Two neighbouring sites hold one electron each. One electron hops across, making a doubly occupied site that costs 4 eV in repulsion, and then an electron hops back. If the other one returns, the spins have been exchanged. During this round trip one photon is absorbed and another, of nearly the same energy $w$, is emitted. This is how light scatters from spins in a Mott insulator.

Each column of panel (a) is one way of sharing the two photon events between the hops. The orange bar is the energy the electron still lacks while it sits on its neighbour's site. The numbers above add up to the prefactor of the spin operator, which sets the strength of the scattering.

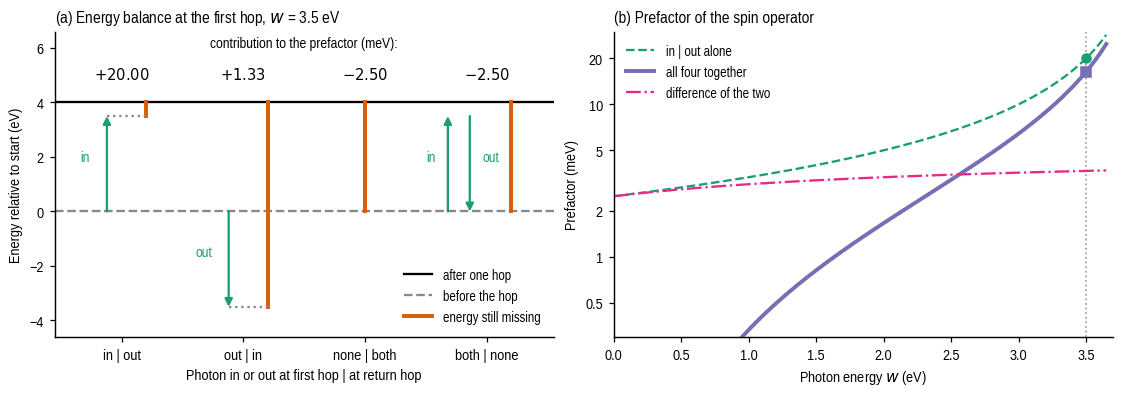

The photon energy is now lowered from 3.5 to 1 eV, with everything else unchanged. How does the full prefactor compare with that of the "in | out" route alone?

**A.** It is still about four fifths of it, because all four routes weaken together.

**B.** It is zero, because the first two bars now average to the length of the other two.

**C.** It is about a tenth of it, because the four routes nearly cancel.

**D.** It is larger, because the "out | in" bar has shortened and that route adds with the same sign.

**Answer: C.** Multiply the length of any orange bar by the size of the number above it. All four columns give the same product, 10 meV·eV, so each route counts as the inverse of its missing energy. At $w = 1$ eV the first bar has grown to 3 eV and the second has shrunk to 5 eV. In the last two columns the electron has either met no photon or gained and lost the same energy, so those bars keep their length. The sum is

$$\frac{10}{3}+\frac{10}{5}-\frac{10}{4}-\frac{10}{4}\approx 0.33\ \text{meV},$$

against 3.33 meV for the first route alone. Panel (b) shows the same factor as the vertical distance between the dashed and the thick solid curve above 1.0 eV.

**Why not A?** Only the first route weakens. The second gains, and the two negative ones do not depend on $w$. The four-fifths ratio belongs to the pair of markers on the dotted line, where one very short bar dominates.

**Why not B?** The bars do average to 4 eV, but it is their inverses that add. Shortening a bar by 1 eV gains more than lengthening another by 1 eV loses, so a remainder survives. It vanishes only as $w \to 0$, as it must: a uniform vector potential that never changes cannot affect the spins.

**Why not D?** The "out | in" route does grow, to 2 meV, but the two negative routes together remove 5 meV.

These sums are second order in the hopping (0.05 eV here), so they need a first bar much longer than that; very close to $w = 4$ eV they fail.